# GIPAW transformation and first-order Hamiltonian

The gauge-including projector augmented-wave (GIPAW) transformation rebuilds an all-electron orbital $\psi$ from a smooth pseudo-orbital $\tilde\psi$ in a uniform magnetic field. This page derives the transformation, and the part of the pseudo-Hamiltonian that is linear in the field, in two ways. Route 1 uses magnetic translation symmetry and operator algebra. Route 2 solves the radial equation in each atomic sphere and matches at the surface.

## Conventions and result

We use Hartree atomic units with Gaussian electromagnetic units: the electron has charge $-1$, $c$ is the speed of light and $\mathbf p=-i\nabla$. Spin is left out. A finite number of nuclei are fixed at positions $\mathbf R$. The all-electron Hamiltonian is

$$H=\frac12\Big(\mathbf p+\frac{\mathbf A(\mathbf r)}{c}\Big)^2+V(\mathbf r),\qquad \mathbf A(\mathbf r)=\frac12\,\mathbf B\times\mathbf r. \tag{1}$$

The local potential $V$ is independent of $\mathbf B$ and moves rigidly with the nuclei.

Each nucleus has a sphere $\Omega_{\mathbf R}$ of radius $r_c$, and the spheres do not overlap. Within a sphere we write $\mathbf s=\mathbf r-\mathbf R$ and $\mathbf L_{\mathbf R}=\mathbf s\times\mathbf p$, while $\mathbf L=\mathbf r\times\mathbf p$ refers to the gauge origin. Each atom carries three sets of zero-field functions, labelled by $n=(i,l,m)$, where $i$ counts radial functions:

- All-electron partial waves $\phi_n=u_{il}(s)Y_{lm}/s$, with real $u_{il}$.
- Pseudo partial waves $\tilde\phi_n=\tilde u_{il}(s)Y_{lm}/s$, which equal $\phi_n$ outside the sphere and join it with continuous value and slope.
- Projectors $\tilde p_n$, which vanish outside the sphere and obey $\langle\tilde p_n|\tilde\phi_{n'}\rangle=\delta_{nn'}$.

The zero-field transformation and pseudo-Hamiltonian are

$$T_0=1+\sum_{\mathbf R}K_{\mathbf R},\qquad K_{\mathbf R}=\sum_n\big(|\phi_n\rangle-|\tilde\phi_n\rangle\big)\langle\tilde p_n|,$$

$$\tilde H^{(0)}=\frac{\mathbf p^2}{2}+V_{\rm loc}+\sum_{\mathbf R}V^{\rm NL}_{\mathbf R}. \tag{2}$$

Here $V_{\rm loc}=V$ outside the spheres, and the non-local operator $V^{\rm NL}_{\mathbf R}$ is confined to $\Omega_{\mathbf R}$. The partial waves are called norm-conserving when

$$q^l_{ij}\equiv\int_0^{r_c}\big(u_{il}u_{jl}-\tilde u_{il}\tilde u_{jl}\big)\,ds=0. \tag{3}$$

**Result.** In the field, $\psi=T_{\mathbf B}\tilde\psi$ with

$$T_{\mathbf B}=1+\sum_{\mathbf R}e^{i\theta_{\mathbf R}}K_{\mathbf R}\,e^{-i\theta_{\mathbf R}},\qquad \theta_{\mathbf R}(\mathbf r)=\frac{\mathbf r\cdot(\mathbf R\times\mathbf B)}{2c}. \tag{4}$$

For norm-conserving partial waves, the term of the pseudo-Hamiltonian linear in $\mathbf B$ is

$$\tilde H^{(1)}=\frac1{2c}\Big(\mathbf L+\sum_{\mathbf R}\mathbf R\times\mathbf v^{\rm NL}_{\mathbf R}\Big)\cdot\mathbf B,\qquad \mathbf v^{\rm NL}_{\mathbf R}=-i\,[\mathbf r,V^{\rm NL}_{\mathbf R}]. \tag{5}$$

**Two identities used by both routes.** The gradient of the phase is $\nabla\theta_{\mathbf R}=\mathbf R\times\mathbf B/2c=-\mathbf A(\mathbf R)/c$. Since $\mathbf A$ is linear in its argument,

$$e^{-i\theta_{\mathbf R}}\Big(\mathbf p+\frac{\mathbf A(\mathbf r)}c\Big)e^{i\theta_{\mathbf R}}=\mathbf p+\frac{\mathbf A(\mathbf s)}c. \tag{6}$$

The phase therefore moves the gauge origin to the nucleus. With $\nabla\cdot\mathbf A=0$ and $\mathbf A(\mathbf s)\cdot\mathbf p=\tfrac12\mathbf B\cdot\mathbf L_{\mathbf R}$, the square is

$$\frac12\Big(\mathbf p+\frac{\mathbf A(\mathbf s)}c\Big)^2=\frac{\mathbf p^2}2+\frac{\mathbf B\cdot\mathbf L_{\mathbf R}}{2c}+\frac{(\mathbf B\times\mathbf s)^2}{8c^2}. \tag{7}$$

## Route 1: magnetic translations and operator algebra

### Step 1. Translate the system

Define the ordinary translation by $U_{\mathbf t}\psi(\mathbf r)=\psi(\mathbf r-\mathbf t)$ and the magnetic translation by $M_{\mathbf t}=e^{i\theta_{\mathbf t}}U_{\mathbf t}$. Conjugating $H$ with $U_{\mathbf t}$ shifts the arguments of both $V$ and $\mathbf A$ to $\mathbf r-\mathbf t$. By (6), the phase then restores $\mathbf A(\mathbf r)$ and leaves the shifted potential alone. Hence

$$M_{\mathbf t}\,H[\{\mathbf R\}]\,M_{\mathbf t}^\dagger=H[\{\mathbf R+\mathbf t\}].$$

The displaced system has the same energies as the original one, and its orbitals are $M_{\mathbf t}\psi$.

### Step 2. Impose the same rule on the pseudo-orbitals

We require the displaced system to have the pseudo-orbitals $M_{\mathbf t}\tilde\psi$. As a condition on the transformation this reads

$$T_{\mathbf B}[\{\mathbf R+\mathbf t\}]=M_{\mathbf t}\,T_{\mathbf B}[\{\mathbf R\}]\,M_{\mathbf t}^\dagger. \tag{8}$$

Let $T_{\mathbf B}=1+\sum_{\mathbf R}K_{\mathbf R}(\mathbf B)$, where each term is independent of the other atoms. Apply (8) to a single atom at the origin, with $\mathbf t=\mathbf R$:

$$K_{\mathbf R}(\mathbf B)=e^{i\theta_{\mathbf R}}\,U_{\mathbf R}K_{\mathbf 0}(\mathbf B)U_{\mathbf R}^\dagger\,e^{-i\theta_{\mathbf R}}.$$

The symmetry thus fixes the operator at every position once it is chosen at the origin. We choose the zero-field operator there, $K_{\mathbf 0}(\mathbf B)=K_{\mathbf 0}$. Since $U_{\mathbf R}K_{\mathbf 0}U_{\mathbf R}^\dagger=K_{\mathbf R}$, this gives (4).

Conversely, (4) satisfies (8) for any arrangement of atoms. The phases obey

$$\theta_{\mathbf t}(\mathbf r)+\theta_{\mathbf R}(\mathbf r-\mathbf t)=\theta_{\mathbf R+\mathbf t}(\mathbf r)-\theta_{\mathbf R}(\mathbf t),$$

and the constant $\theta_{\mathbf R}(\mathbf t)$ cancels between the two exponentials that surround $K_{\mathbf R+\mathbf t}$.

### Step 3. Transform a local operator

Assume that the pseudo partial waves are complete for the orbitals of interest, in the sense that inside each sphere

$$e^{-i\theta_{\mathbf R}}\tilde\psi=\sum_n\alpha_n\tilde\phi_n,\qquad \alpha_n=\langle\tilde p_n|e^{-i\theta_{\mathbf R}}|\tilde\psi\rangle.$$

Then (4) gives $e^{-i\theta_{\mathbf R}}\psi=\sum_n\alpha_n\phi_n$ inside the sphere, and $\psi=\tilde\psi$ outside all spheres.

Let $O$ be a multiplicative or differential operator, and let $O'$ be one that equals $O$ outside the spheres. Split a matrix element of $O$ between all-electron orbitals into the exterior and the spheres. The exterior part is the matrix element of $O'$ between pseudo-orbitals over all space, minus its contributions from the spheres. Inserting the two expansions in the spheres gives, between such orbitals,

$$T_{\mathbf B}^\dagger OT_{\mathbf B}=O'+\sum_{\mathbf R,n,n'}e^{i\theta_{\mathbf R}}|\tilde p_n\rangle\,d_{nn'}\,\langle\tilde p_{n'}|e^{-i\theta_{\mathbf R}}, \tag{9}$$

$$d_{nn'}=\langle\phi_n|e^{-i\theta_{\mathbf R}}Oe^{i\theta_{\mathbf R}}|\phi_{n'}\rangle_\Omega-\langle\tilde\phi_n|e^{-i\theta_{\mathbf R}}O'e^{i\theta_{\mathbf R}}|\tilde\phi_{n'}\rangle_\Omega.$$

The subscript $\Omega$ restricts the integral to the sphere.

### Step 4. Apply it to the overlap and to the Hamiltonian

For $O=O'=1$ and $n'=(j,l',m')$, the coefficient is $d_{nn'}=q^l_{ij}\delta_{ll'}\delta_{mm'}$. Under (3) it vanishes, so the overlap operator $T_{\mathbf B}^\dagger T_{\mathbf B}$ is the identity.

Now take $O=H$, and for $O'$ take (1) with $V_{\rm loc}$ in place of $V$. Equations (6) and (7) give

$$d_{nn'}=D_{nn'}+\frac{\mathbf B\cdot\boldsymbol\Lambda_{nn'}}{2c}+\mathcal O(B^2).$$

The field-free part is

$$D_{nn'}=\langle\phi_n|\tfrac12\mathbf p^2+V|\phi_{n'}\rangle_\Omega-\langle\tilde\phi_n|\tfrac12\mathbf p^2+V_{\rm loc}|\tilde\phi_{n'}\rangle_\Omega,$$

and it defines the non-local potential of (2) as $V^{\rm NL}_{\mathbf R}=\sum_{nn'}|\tilde p_n\rangle D_{nn'}\langle\tilde p_{n'}|$.

The vector $\boldsymbol\Lambda_{nn'}$ is the corresponding difference of matrix elements of $\mathbf L_{\mathbf R}$. This operator acts on the angles and conserves $l$, so the integral factorises:

$$\boldsymbol\Lambda_{nn'}=q^l_{ij}\,\delta_{ll'}\,\langle Y_{lm}|\mathbf L_{\mathbf R}|Y_{lm'}\rangle. \tag{10}$$

Norm conservation removes this term as well, which leaves

$$\tilde H=\frac12\Big(\mathbf p+\frac{\mathbf A(\mathbf r)}c\Big)^2+V_{\rm loc}+\sum_{\mathbf R}e^{i\theta_{\mathbf R}}V^{\rm NL}_{\mathbf R}e^{-i\theta_{\mathbf R}}+\mathcal O(B^2). \tag{11}$$

### Step 5. Expand in the field

By (7) with $\mathbf R=\mathbf 0$, the kinetic term contributes $\mathbf B\cdot\mathbf L/2c$ at first order. Each non-local term contributes a commutator. With $[\mathbf r,V^{\rm NL}_{\mathbf R}]=i\mathbf v^{\rm NL}_{\mathbf R}$,

$$i[\theta_{\mathbf R},V^{\rm NL}_{\mathbf R}]=-\frac{(\mathbf R\times\mathbf B)\cdot\mathbf v^{\rm NL}_{\mathbf R}}{2c}=\frac{\mathbf B\cdot(\mathbf R\times\mathbf v^{\rm NL}_{\mathbf R})}{2c}.$$

The sum of these contributions is (5).

## Route 2: matching partial waves at the sphere

This route seeks a pseudo-Hamiltonian whose solutions equal the all-electron ones outside the spheres. Take $V$ and $V_{\rm loc}$ to be spherical within each sphere. Take $V^{\rm NL}_{\mathbf R}$ to be rotationally invariant and independent of energy, with a real symmetric radial kernel. Put the $z$ axis along $\mathbf B$ and write $b=B/2c$.

### Step 1. Solve the all-electron problem in one sphere

Substitute $\psi=e^{i\theta_{\mathbf R}}\chi$ in $H\psi=E\psi$. By (6) and (7), to first order in $B$,

$$\big(\tfrac12\mathbf p^2+V+bL_{\mathbf R,z}\big)\chi=E\chi.$$

In the channel $(l,m)$ the field term is the constant $mb$. Let $u_l(s;\varepsilon)$ be the regular solution of the zero-field radial equation at energy $\varepsilon$. The general regular solution in the sphere is then

$$\chi=\sum_{lm}C_{lm}\,\frac{u_l(s;E-mb)}{s}\,Y_{lm}. \tag{12}$$

The field shifts the energy at which each zero-field radial function is evaluated. Continuity of value and slope requires the $(l,m)$ radial component of the exterior solution, with the same phase removed, to have the logarithmic derivative $\gamma_l(E-mb)$, where

$$\gamma_l(\varepsilon)=\frac{u_l'(r_c;\varepsilon)}{u_l(r_c;\varepsilon)}.$$

A prime denotes $\partial/\partial s$, and we assume $u_l(r_c;\varepsilon)\neq0$.

### Step 2. Find the energy dependence of the boundary condition

Let $W$ stand for the centrifugal term plus the potential, local or non-local, and let a dot denote $\partial/\partial\varepsilon$. The radial equation and its energy derivative are

$$-\tfrac12u''+Wu=\varepsilon u,\qquad -\tfrac12\dot u''+W\dot u=\varepsilon\dot u+u.$$

Multiply the second by $u$ and the first by $\dot u$, subtract, and integrate from $0$ to $r_c$. The terms in $W$ cancel because $W$ is symmetric and does not couple the sphere to the exterior. Regularity removes the boundary term at $s=0$, so

$$-\tfrac12\big(u\dot u'-\dot uu'\big)_{r_c}=\int_0^{r_c}u^2\,ds.$$

The bracket equals $u^2\,d\gamma_l/d\varepsilon$ at $r_c$. Therefore

$$\frac{d\gamma_l}{d\varepsilon}=-\frac{2}{u_l(r_c)^2}\int_0^{r_c}u_l^2\,ds. \tag{13}$$

### Step 3. Match the pseudo-atom

In the gauge centred on the nucleus, try the zero-field non-local potential without any change:

$$\big(\tfrac12\mathbf p^2+V_{\rm loc}+V^{\rm NL}_{\mathbf R}+bL_{\mathbf R,z}\big)\tilde\chi=E\tilde\chi. \tag{14}$$

Because $V^{\rm NL}_{\mathbf R}$ is rotationally invariant, the solution has the form (12) with the pseudo radial functions $\tilde u_l(s;E-mb)$. Normalise them by $\tilde u_l(r_c;\varepsilon)=u_l(r_c;\varepsilon)$. Their logarithmic derivatives $\tilde\gamma_l$ obey (13) with $\tilde u_l$ in place of $u_l$.

Let $E_0$ be the zero-field energy of the state. Assume that the pseudopotential is correct at zero field, $\tilde\gamma_l(E_0)=\gamma_l(E_0)$, in every channel that the state contains. Expanding both logarithmic derivatives about $E_0$ gives

$$\tilde\gamma_l(E-mb)-\gamma_l(E-mb)=\frac{2q_l\,(E-E_0-mb)}{u_l(r_c)^2}+\mathcal O(B^2), \tag{15}$$

where $q_l=\int_0^{r_c}(u_l^2-\tilde u_l^2)\,ds$ is evaluated at $E_0$.

If the norm is conserved, $q_l=0$, the mismatch vanishes at first order for every $m$ and every first-order shift $E-E_0$. The trial equation (14) then imposes the all-electron boundary condition on the exterior. The two problems share their energies and their exterior solutions to first order in $B$.

### Step 4. Read off the transformation

The exterior solutions agree and the radial functions have equal values at $r_c$, so $\chi$ and $\tilde\chi$ have the same coefficients $C_{lm}$. Assume that the zero-field operator $1+K_{\mathbf R}$ carries $\tilde u_lY_{lm}/s$ into $u_lY_{lm}/s$ at the energies $E-mb$ that occur, to first order in $B$. Applying it term by term gives $\chi=(1+K_{\mathbf R})\tilde\chi$.

Return to the common gauge with $\psi=e^{i\theta_{\mathbf R}}\chi$ and $\tilde\psi=e^{i\theta_{\mathbf R}}\tilde\chi$. Inside the sphere,

$$\psi=\tilde\psi+e^{i\theta_{\mathbf R}}K_{\mathbf R}e^{-i\theta_{\mathbf R}}\tilde\psi.$$

Each correction vanishes outside its own sphere, and the spheres are disjoint. The corrections therefore add, which gives (4).

### Step 5. Read off the Hamiltonian

Write (14) as an equation for $\tilde\psi$. By (6) and (7), its local part becomes $\tfrac12\mathbf p^2+V_{\rm loc}+\mathbf B\cdot\mathbf L/2c$ to first order. This is the same operator in every sphere and in the exterior. The non-local kernel acquires a phase:

$$V^{\rm NL}_{\mathbf R}(\mathbf r,\mathbf r')\,\exp\!\Big[\frac{i\,(\mathbf r-\mathbf r')\cdot(\mathbf R\times\mathbf B)}{2c}\Big].$$

The kernel of $\mathbf v^{\rm NL}_{\mathbf R}$ is $-i(\mathbf r-\mathbf r')V^{\rm NL}_{\mathbf R}(\mathbf r,\mathbf r')$. The linear term of the exponential is therefore the kernel of $-(\mathbf R\times\mathbf B)\cdot\mathbf v^{\rm NL}_{\mathbf R}/2c=\mathbf B\cdot(\mathbf R\times\mathbf v^{\rm NL}_{\mathbf R})/2c$. Summing over the spheres and adding the local part gives (5).

## What each route assumes

Both routes use a uniform field, a field-independent local potential $V$, disjoint spheres and zero-field partial waves. They differ in the following premises.

| Premise | Route 1 | Route 2 |
|---|---|---|
| Guiding condition | Covariance (8) under magnetic translations | Equal boundary conditions at $r_c$ |
| Potential in a sphere | Any shape | Spherical |
| Non-local potential | Separable, built from $D_{nn'}$ | Any symmetric, rotationally invariant, energy-independent kernel in the sphere |
| Partial waves | Complete for $e^{-i\theta_{\mathbf R}}\tilde\psi$ in the sphere | Reconstruct the radial solutions at $E-mb$ |
| Norm conservation | $q^l_{ij}=0$ for all pairs | $q_l=0$ at the energy of the state |
| Field-free on-site operator | Chosen for an atom at the origin | Follows from (12) and the reconstruction premise |
| Order in $B$ | (4) is covariant at all orders | (4) is established at first order |

Route 1 also shows what changes without norm conservation. Equation (10) then adds $\sum|\tilde p_n\rangle\,\mathbf B\cdot\boldsymbol\Lambda_{nn'}\langle\tilde p_{n'}|/2c$ to (5). The overlap operator gains on-site terms with the same phases as in (11), so it too depends on the field.

In both routes, truncating the exponentials at a finite field requires a small phase. Since $\theta_{\mathbf R}(\mathbf R)=0$, the phase in a sphere is bounded by

$$|\theta_{\mathbf R}|\le\frac{r_c\,|\mathbf R\times\mathbf B|}{2c}, \tag{16}$$

and this bound grows with the distance of the atom from the field axis through the gauge origin.

## Worked check: a model ¹¹B site in cubic BN

### The model

Take a zincblende lattice with an assumed lattice constant $a$ = 3.6 Å and a boron site at the origin. Spheres of assumed radius $r_c$ = 1.4 bohr do not overlap, because the nearest-neighbour distance $\sqrt3\,a/4$ is 2.95 bohr. We keep a single atom and place it on the boron site $\mathbf R=(0,R,0)$, with $R=ka$ for integer $k$. Its potential is $V=-Z/s$, with an assumed effective charge $Z$ = 3. All numbers below belong to this model.

The $2s$ and $2p$ orbitals share the energy $\varepsilon=-Z^2/8$. Their radial functions are

$$u_0=\frac{Z^{3/2}}{2\sqrt2}\,s\,(Zs-2)\,e^{-Zs/2},\qquad u_1=\frac{Z^{5/2}}{2\sqrt6}\,s^2e^{-Zs/2}.$$

Inside the sphere we use the nodeless pseudo-waves

$$\tilde u_l=u_l(r_c)\Big(\frac s{r_c}\Big)^{l+1}\exp\big(g_lw+\lambda_lw^2\big),\qquad w=\frac{s^2}{r_c^2}-1.$$

Matching the slope gives $g_l=(r_c\gamma_l-l-1)/2$, and (3) fixes $\lambda_l$.

| $l$ | $g_l$ | $\lambda_l$ | Norm inside the sphere |
|---|---|---|---|
| 0 | −0.0955 | −0.362 | 0.206 |
| 1 | −1.05 | 0.450 | 0.410 |

Choose $V_{\rm loc}=\varepsilon+\tilde u_0''/2\tilde u_0$, so that the $l=0$ channel needs no non-local term. For $l=1$ define

$$\beta=\varepsilon\tilde u_1+\tfrac12\tilde u_1''-\frac{\tilde u_1}{s^2}-V_{\rm loc}\tilde u_1,$$

which vanishes outside the sphere. With norm conservation, the coefficient of Route 1 is $D=\int_0^{r_c}\tilde u_1\beta\,ds$, equal to −0.853 hartree. The projector with radial function $\beta/D$ makes $V^{\rm NL}$ turn $\tilde u_1$ into $\beta$. All four pseudo-orbitals are then eigenstates of $\tilde H^{(0)}$ at the energy $\varepsilon$.

### The Zeeman levels

For one atom, $\mathbf L=\mathbf L_{\mathbf R}+\mathbf R\times\mathbf p$. With the field along $z$, equation (5) becomes

$$\tilde H^{(1)}=b\,\big(L_{\mathbf R,z}-R\,v_x\big),\qquad \mathbf v=\mathbf p+\mathbf v^{\rm NL}=-i[\mathbf r,\tilde H^{(0)}].$$

Within the fourfold level, $L_{\mathbf R,z}$ couples $2p_x$ to $2p_y$, and $v_x$ couples $2s$ to $2p_x$. Write $\langle2s|p_x|2p_x\rangle=-iP$ and $\langle2s|v^{\rm NL}_x|2p_x\rangle=-iQ$ for the pseudo-orbitals. The angular integrals give

$$P=\frac1{\sqrt3}\int_0^\infty\tilde u_0\Big(\tilde u_1'+\frac{\tilde u_1}s\Big)ds,\qquad Q=\frac1{\sqrt3}\int_0^{r_c}\tilde u_0\,s\,\beta\,ds.$$

Diagonalising $\tilde H^{(1)}$ in this level gives the first-order shifts

$$0,\quad0,\quad\pm b\sqrt{1+R^2(P+Q)^2}.$$

A commutator with $\tilde H^{(0)}$ has zero matrix elements between degenerate eigenstates, so $P+Q$ must vanish. The two integrals, evaluated separately, are $P$ = 0.264 and $Q$ = −0.264 in atomic units. The shifts are thus $0,0,\pm b$ on every site, as for the all-electron atom. Dropping the non-local term of (5) would give $\pm b\sqrt{1+R^2P^2}$, which depends on the position of the atom.

Diagonalising $\tilde H^{(1)}$ with and without its non-local term gives the two curves of the figure, which show the highest shift against $R$, treated as continuous, at a field of 10 T. With the full operator (5), the shift stays at the all-electron value $b$, or 0.579 meV, at every distance. Without $\mathbf v^{\rm NL}$ it is correct only at the gauge origin, and far from there it grows almost linearly, as $b\,|P|\,R$.

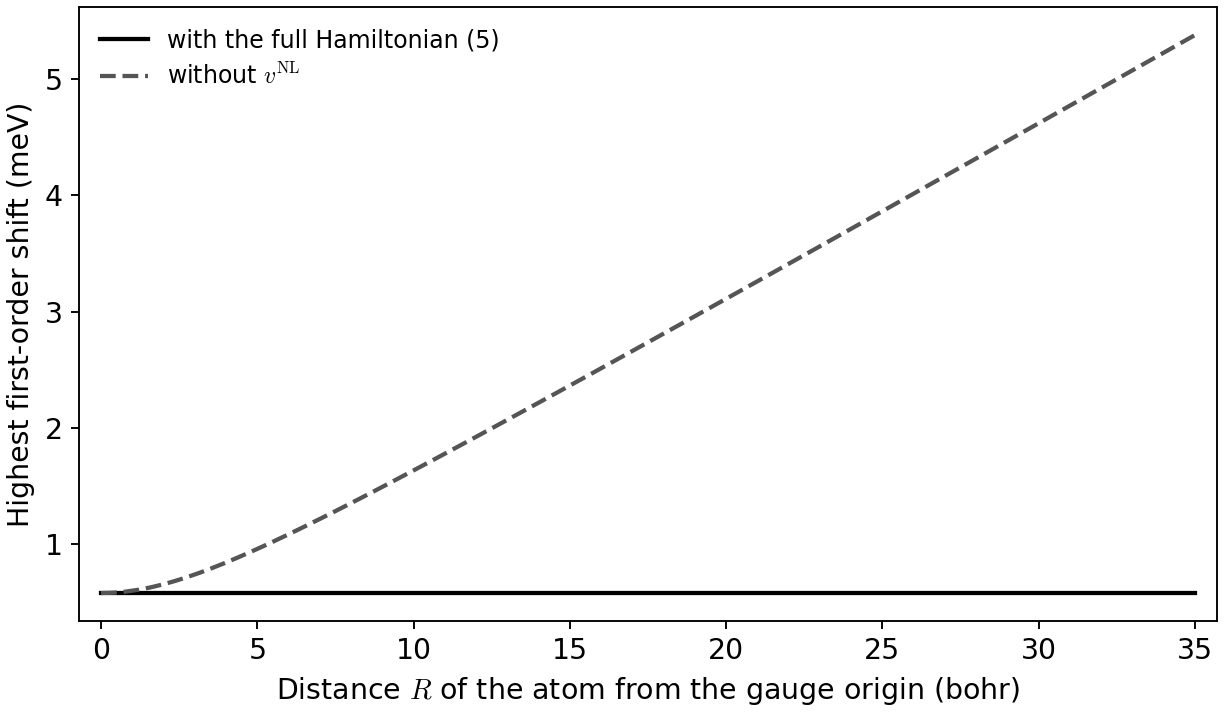

In SI units $b$ is $\mu_BB$. At a field of 10 T the highest shift is as follows.

| $k$ | $R$ (bohr) | With (5) (meV) | Without $\mathbf v^{\rm NL}$ (meV) |
|---|---|---|---|
| 0 | 0 | 0.579 | 0.579 |
| 1 | 6.80 | 0.579 | 1.19 |
| 2 | 13.6 | 0.579 | 2.16 |
| 5 | 34.0 | 0.579 | 5.23 |

On the farthest of these sites, the bound (16) on the phase is 0.00101 rad.

### The field at the nucleus

Norm conservation removes the on-site correction to $\mathbf L_{\mathbf R}$, but a different radial weight brings it back. By the Biot–Savart law, the orbital current of a zero-field state produces the field $-\langle\mathbf L_{\mathbf R}/s^3\rangle/c$ at the ¹¹B nucleus. For the $2p$ state with $m=1$, its magnitude is $\langle s^{-3}\rangle/c$, or $\mu_0\mu_B\langle s^{-3}\rangle/2\pi$ in SI units.

The pseudo-orbital gives $\langle s^{-3}\rangle$ = 0.920 bohr⁻³, a field of 11.5 T. The on-site term of (9) adds $\int_0^{r_c}(u_1^2-\tilde u_1^2)\,s^{-3}ds$, which is 0.205 bohr⁻³. The sum is the all-electron value $Z^3/24$ = 1.125 bohr⁻³, a field of 14.1 T.